# Appendix: Current mismatch and its ceiling at a saturated subthreshold swing

**Conventions.** The transistors are n-channel devices with grounded source. $V_G$ is the gate voltage, $V_T$ the threshold voltage, $I>0$ the drain current, $q>0$ the elementary charge and $k$ the Boltzmann constant. The transconductance $g_m=\partial I/\partial V_G$ and the swing $S=\partial V_G/\partial\log_{10}I$ are taken at fixed temperature $T$ and fixed drain voltage. $S$ is a voltage, quoted per decade of current.

Mismatch refers to a pair. Device 1 has gain factor $\beta$ and threshold $V_T$; device 2 has $\beta(1+b)$ and $V_T+v$. Both see the same terminal voltages and the same temperature. The errors $b$ and $v$ have zero mean and standard deviations $\sigma_\beta$ (a pure number) and $\sigma_V$ (a voltage). Both deviations therefore describe differences between two devices.

## Problem A.1: Variance for small errors

The current of each device is its gain factor times $F(V_G-V_T)$, with its own threshold inserted. The function $F$ is positive, smooth and common to both devices. Find the variance $\sigma_I^2$ of the relative current error $I_2/I_1-1$ to leading order in the errors, for independent $b$ and $v$.

**Solution.** With $u=V_G-V_T$ the current ratio is

$$\frac{I_2}{I_1}=(1+b)\,\frac{F(u-v)}{F(u)} .$$

Expanding $F(u-v)=F(u)-vF'(u)+\dots$ and keeping terms linear in $b$ and $v$ gives

$$\frac{I_2}{I_1}-1= b-\frac{F'(u)}{F(u)}\,v .$$

Since $I_1=\beta F(u)$ and $g_m=\beta F'(u)$, the coefficient of $v$ is $-g_m/I$. A higher threshold in device 2 lowers its current, as the minus sign states. The linear error has zero mean, so its variance is the mean of its square:

$$\sigma_I^2=\sigma_\beta^2-2\,\frac{g_m}{I}\,\langle bv\rangle+\left(\frac{g_m}{I}\right)^2\sigma_V^2 .$$

Independence and zero means give $\langle bv\rangle=\langle b\rangle\langle v\rangle=0$. Hence

$$\boxed{\;\sigma_I^2=\sigma_\beta^2+\left(\frac{g_m}{I}\right)^2\sigma_V^2\;}$$

The form of $F$ has not been used, so the result covers weak and strong inversion alike, as long as the errors are small enough for the linear expansion.

## Problem A.2: The swing as the weight of the threshold error

Express $g_m/I$ through $S$. Then find how the threshold term of $\sigma_I$ depends on temperature if the weak-inversion current follows $I\propto\exp[qV_G/(mkT)]$, with a slope factor $m$ and a deviation $\sigma_V$ that do not depend on temperature.

**Solution.** Because $\log_{10}I=\ln I/\ln 10$, the definition of the swing gives

$$\frac1S=\frac{\partial\log_{10}I}{\partial V_G}=\frac{1}{\ln 10}\,\frac{1}{I}\frac{\partial I}{\partial V_G},
\qquad\text{so}\qquad \frac{g_m}{I}=\frac{\ln 10}{S}.$$

This is an identity at each bias point if $S$ is the local swing. In weak inversion $\ln I$ is taken as a straight line in $V_G$, so that one value of $S$ serves the whole range. The variance becomes

$$\sigma_I^2=\sigma_\beta^2+\left(\frac{\ln 10\;\sigma_V}{S}\right)^2 .$$

For the exponential law stated above, $g_m/I=q/(mkT)$. The swing and the threshold term are then

$$S=\frac{m\,kT\ln 10}{q},\qquad \frac{\ln 10\;\sigma_V}{S}=\frac{q\,\sigma_V}{m\,kT}.$$

The threshold term grows as $1/T$ on cooling. This growth rests on the proportionality $S\propto T$, and it ends where that proportionality ends. The next problem supplies a mechanism for that.

## Problem A.3: Saturation of the swing by a band tail

The channel has a constant density of states $g_0$ per area and energy above a band edge at $E=0$, and an exponential tail below it:

$$g(E)=\begin{cases} g_0\,e^{E/w}, & E<0\\ g_0, & E\ge 0\end{cases}\qquad w>0 .$$

The sheet density is $N(\mu)=\int g(E)f(E)\,dE$ with the Fermi function $f=1/(1+e^{(E-\mu)/\theta})$ and $\theta=kT$. The model assumes that the current is $I=KN$ with $K$ independent of $V_G$, so tail and band carriers contribute with the same weight. It also assumes that the gate moves the Fermi level linearly, $\mu=\mu_0+q(V_G-V_T)/m$. Find the swing in the limit $\mu\to-\infty$ for $\theta<w$ and for $\theta>w$.

**Solution.** From $I=KN$ and $d\mu/dV_G=q/m$,

$$\frac{g_m}{I}=\frac{q}{m}\,\frac{d\ln N}{d\mu},$$

so the logarithmic slope of $N$ is needed.

*Case $\theta<w$.* Extend the tail over all energies and correct for the extension:

$$\frac{N}{g_0}=\int_{-\infty}^{\infty}e^{E/w}f\,dE+\int_0^\infty\left(1-e^{E/w}\right)f\,dE .$$

In the first integral put $x=(E-\mu)/\theta$ and $t=\theta/w$, with $0<t<1$:

$$\int_{-\infty}^{\infty}e^{E/w}f\,dE=\theta\,e^{\mu/w}\int_{-\infty}^{\infty}\frac{e^{tx}}{1+e^x}\,dx=\frac{\pi\theta}{\sin\pi t}\,e^{\mu/w}.$$

The last step uses $y=e^x$, which turns the integral into the beta function $B(t,1-t)=\Gamma(t)\Gamma(1-t)=\pi/\sin\pi t$.

In the second integral $E\ge0$, and $f$ differs from $e^{(\mu-E)/\theta}$ by a relative amount of at most $e^{\mu/\theta}$. With the exponential form,

$$\int_0^\infty\left(1-e^{E/w}\right)e^{(\mu-E)/\theta}dE=e^{\mu/\theta}\left(\theta-\frac{\theta w}{w-\theta}\right)=-\frac{\theta^2}{w-\theta}\,e^{\mu/\theta}.$$

Divide by $w\,e^{\mu/w}$ and define $A=\pi t/\sin\pi t$ and $\varepsilon=e^{(\mu/w)(1/t-1)}$. For $\mu<0$, up to the relative correction $e^{\mu/\theta}$ in the terms with $\varepsilon$,

$$\frac{N}{g_0w\,e^{\mu/w}}= A-\frac{t^2}{1-t}\,\varepsilon,\qquad
w\,\frac{d\ln N}{d\mu}=\frac{A-\dfrac{t}{1-t}\,\varepsilon}{A-\dfrac{t^2}{1-t}\,\varepsilon}.$$

Since $1/t>1$, $\varepsilon\to0$ as $\mu\to-\infty$, and the slope tends to $1/w$. Temperature has dropped out of it.

*Case $\theta>w$.* Here $f\,e^{-\mu/\theta}$ stays below $e^{-E/\theta}$ and tends to it as $\mu\to-\infty$. The integral of the limiting function converges because the tail falls faster than $e^{-E/\theta}$ rises towards negative energies:

$$\int g(E)\,e^{-E/\theta}dE=g_0\left(\frac{w\theta}{\theta-w}+\theta\right)=\frac{g_0\,\theta^2}{\theta-w}.$$

By dominated convergence $N\,e^{-\mu/\theta}$ tends to this constant. The derivative $dN/d\mu=\int g f(1-f)\,dE/\theta$ has the same limit divided by $\theta$, so the slope tends to $1/\theta$.

Both cases are contained in

$$\boxed{\;S=\frac{m\ln 10}{q}\,\max(kT,\,w)\;}\qquad (\mu\to-\infty,\ kT\neq w).$$

The swing falls linearly on cooling down to $T_s=w/k$ and keeps the value $S_s=m\,w\ln 10/q$ below it.

## Problem A.4: The ceiling

In the model of Problem A.3, show that

$$\frac{d\ln N}{d\mu}\le\frac{1}{\max(kT,w)}$$

at every Fermi level and every temperature $T>0$. Deduce an upper bound on $\sigma_I$ that holds for all temperatures, with $m$, $w$, $\sigma_\beta$ and $\sigma_V$ independent of temperature.

**Solution.** The derivative of $N$ can be written in two ways.

First, shift the energy variable by $E=\mu+x$. The Fermi function then no longer contains $\mu$, and the derivative acts on $g$. The density of states is continuous, with $g'=g/w$ below the band edge and $g'=0$ above it. Therefore

$$\frac{dN}{d\mu}=\int g'(E)f(E)\,dE=\frac1w\int_{-\infty}^0 g f\,dE\le\frac{N}{w}.$$

Second, let the derivative act on the Fermi function, with $\partial f/\partial\mu=f(1-f)/\theta$:

$$\frac{dN}{d\mu}=\frac1\theta\int g f(1-f)\,dE\le\frac{N}{\theta}.$$

Both inequalities hold together, which proves the claim. With $g_m/I=(q/m)\,d\ln N/d\mu$ it follows that

$$\frac{g_m}{I}\le\frac{q}{m\max(kT,w)}\le\frac{q}{m\,w}=\frac{\ln 10}{S_s}.$$

Inserting this in the result of Problem A.1 gives

$$\boxed{\;\sigma_I^2\le\sigma_\beta^2+\left(\frac{\ln 10\;\sigma_V}{S_s}\right)^2\;}$$

For $T<T_s$ the right-hand side is approached as $\mu\to-\infty$, by Problem A.3, so no smaller bound holds for all bias points. In that limit the threshold term follows $1/T$ above $T_s$ and is constant below $T_s$. The ceiling is set by the saturated swing and the threshold spread together; a smaller $S_s$ raises it.

## Problem A.5: Finite threshold errors

At a low swing a threshold error of a few millivolts can change the current by a sizeable factor. Let $\ln I$ be a straight line in $V_G$ with slope $a=\ln 10/S$ over the whole range of threshold errors. Let $v$ be Gaussian and independent of $b$. Find the variance of $r=I_2/I_1$ divided by the square of its mean, without expanding in the errors, and compare it with $\sigma_I^2$.

**Solution.** The straight line gives $r=(1+b)\,e^{-av}$. Write $s=a\sigma_V$ and $v=\sigma_V z$ with a standard Gaussian variable $z$. Completing the square yields

$$\langle e^{-sz}\rangle=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-sz-z^2/2}\,dz=e^{s^2/2},\qquad \langle e^{-2sz}\rangle=e^{2s^2}.$$

With $\langle 1+b\rangle=1$ and $\langle(1+b)^2\rangle=1+\sigma_\beta^2$, independence gives

$$\langle r\rangle=e^{s^2/2},\qquad \langle r^2\rangle=(1+\sigma_\beta^2)\,e^{2s^2}.$$

The relative variance is therefore

$$\boxed{\;C^2=\frac{\langle r^2\rangle}{\langle r\rangle^2}-1=(1+\sigma_\beta^2)\,e^{s^2}-1\;}$$

To second order in $\sigma_\beta$ and $s$ this is $\sigma_\beta^2+s^2$, the result of Problem A.1. Since $e^{s^2}\ge1+s^2$, $C^2\ge\sigma_I^2$: the small-error formula underestimates the relative spread under these premises. The mean ratio also exceeds 1 for $s>0$, because the exponential weights low thresholds more strongly than high ones.

$C$ increases with $a$. Among straight-line characteristics with $S\ge S_s$, the largest $C$ thus belongs to $S=S_s$, and the saturated swing sets the ceiling for finite errors too.

## Problem A.6: A current source at 77 K

A current source in 180 nm CMOS consists of a reference transistor and an output transistor with common gate and source and equal drain voltages. Each has width 20 µm and length 5 µm. At 77 K the pair works in weak inversion with $S=$ 20 mV per decade and a reference current of 10 nA.

The spreads follow the area law $\sigma_V=A_V/\sqrt{WL}$ and $\sigma_\beta=A_\beta/\sqrt{WL}$, where $W$ and $L$ are width and length. The coefficients are assumed to be $A_V=$ 5 mV µm and $A_\beta=$ 1 % µm at all temperatures. The slope factor is assumed to be $m=$ 1.2, and the stated swing is taken as the limit $\mu\to-\infty$ of the tail model.

1. Find the current mismatch at 77 K.
2. Decide whether the swing is saturated, and find the ceiling for all temperatures.
3. Find the gate area that keeps $\sigma_I$ at or below 2 % at every temperature.

**Solution.**

*1. Mismatch.* The weight of the threshold error is

$$\frac{g_m}{I}=\frac{\ln 10}{S},$$

which equals 115 V⁻¹. The area law gives $\sigma_V=$ 0.500 mV and $\sigma_\beta=$ 0.100 %. The threshold term is $s=\ln 10\,\sigma_V/S=$ 5.76 %, and the sum of squares gives

$\sigma_I=$ 5.76 %.

For the reference current of 10 nA this is a standard deviation of 0.576 nA between the two currents. The threshold term is the larger one.

The formula for finite Gaussian errors gives $C=$ 5.762 %. It exceeds $\sigma_I$ by 0.083 % of $\sigma_I$, so the small-error result serves for this pair. This part uses the stated swing directly and does not depend on $m$ or on the tail model.

*2. Saturation and ceiling.* Without a tail, the swing at 77 K would be $m\,kT\ln 10/q=$ 18.3 mV per decade. The stated swing is larger. In $S=(m\ln 10/q)\max(kT,w)$ the maximum must then be $w$, which gives

$$w=\frac{qS}{m\ln 10},\qquad T_s=\frac{w}{k}.$$

The values are $w=$ 7.24 meV and $T_s=$ 84.0 K. The model device is saturated at 77 K, so $S_s=S$, and the mismatch found in part 1 is the ceiling for all temperatures.

The approach to the limit follows from the slope formula in Problem A.3. At 77 K and a Fermi level 20 $w$ below the band edge, $g_m/I$ has reached 98.4 % of its ceiling.

The table compares the threshold term of the thermal law, $q\sigma_V/(m\,kT)$, with that of the tail model, $q\sigma_V/[m\max(kT,w)]$, in the limit $\mu\to-\infty$. The last column adds the gain term to the latter.

| $T$ (K) | Thermal law (%) | Tail model (%) | $\sigma_I$, tail model (%) |
|---:|---:|---:|---:|
| 300 | 1.61 | 1.61 | 1.61 |
| 150 | 3.22 | 3.22 | 3.23 |
| 77 | 6.28 | 5.76 | 5.76 |
| 4 | 121 | 5.76 | 5.76 |

Between 300 K and 4 K the thermal law multiplies the threshold term by 75. In the tail model the factor stops at $T/T_s$ with $T=$ 300 K, which is 3.57.

The two laws coincide above $T_s$ and separate below it, where the thermal law keeps rising as $1/T$ while the tail model stays at 5.76 %. The curves give the threshold term against temperature on logarithmic axes, the tail model in the limit $\mu\to-\infty$, with $\sigma_V=$ 0.500 mV, $m=$ 1.2 and $w=$ 7.24 meV held fixed.

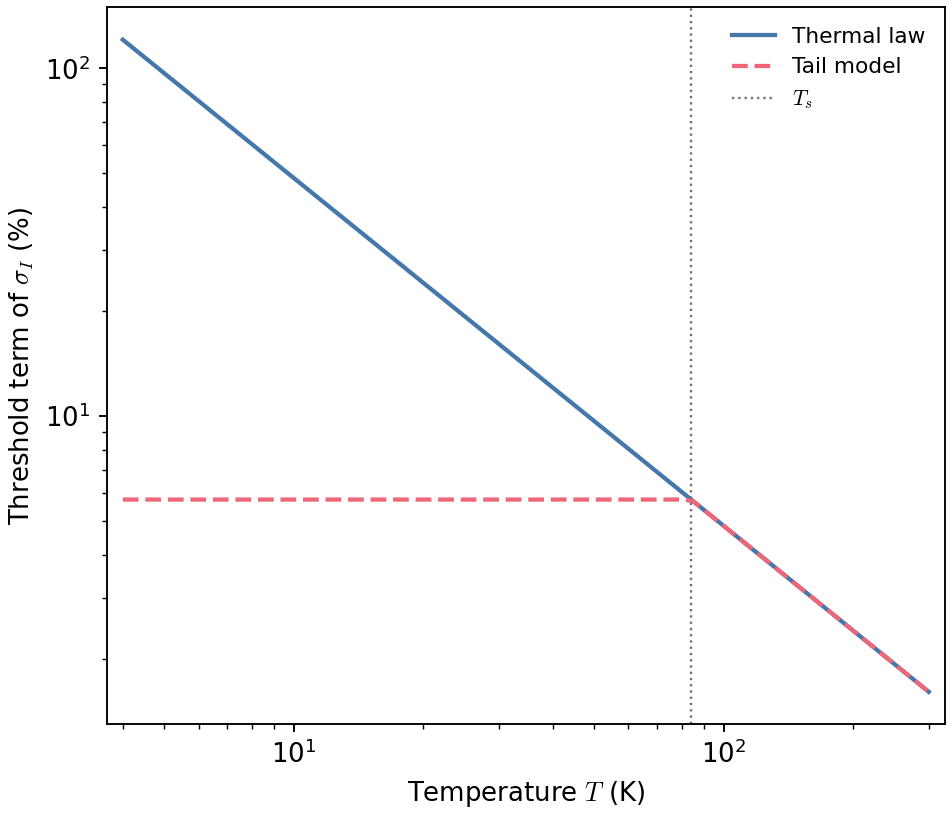

*3. Area.* Inserting the area law in the ceiling and solving for the area gives

$$WL\ge\frac{A_\beta^2+(\ln 10\,A_V/S_s)^2}{\sigma_{\rm goal}^2},$$

where $\sigma_{\rm goal}$ is the permitted value of $\sigma_I$. For 2 % each transistor needs a gate area of at least 829 µm², compared with the 100 µm² of the given pair. By Problem A.4 this area meets the small-error target at every temperature and at every bias point to which the tail model applies. Further cooling below $T_s$ requires no additional area in this model.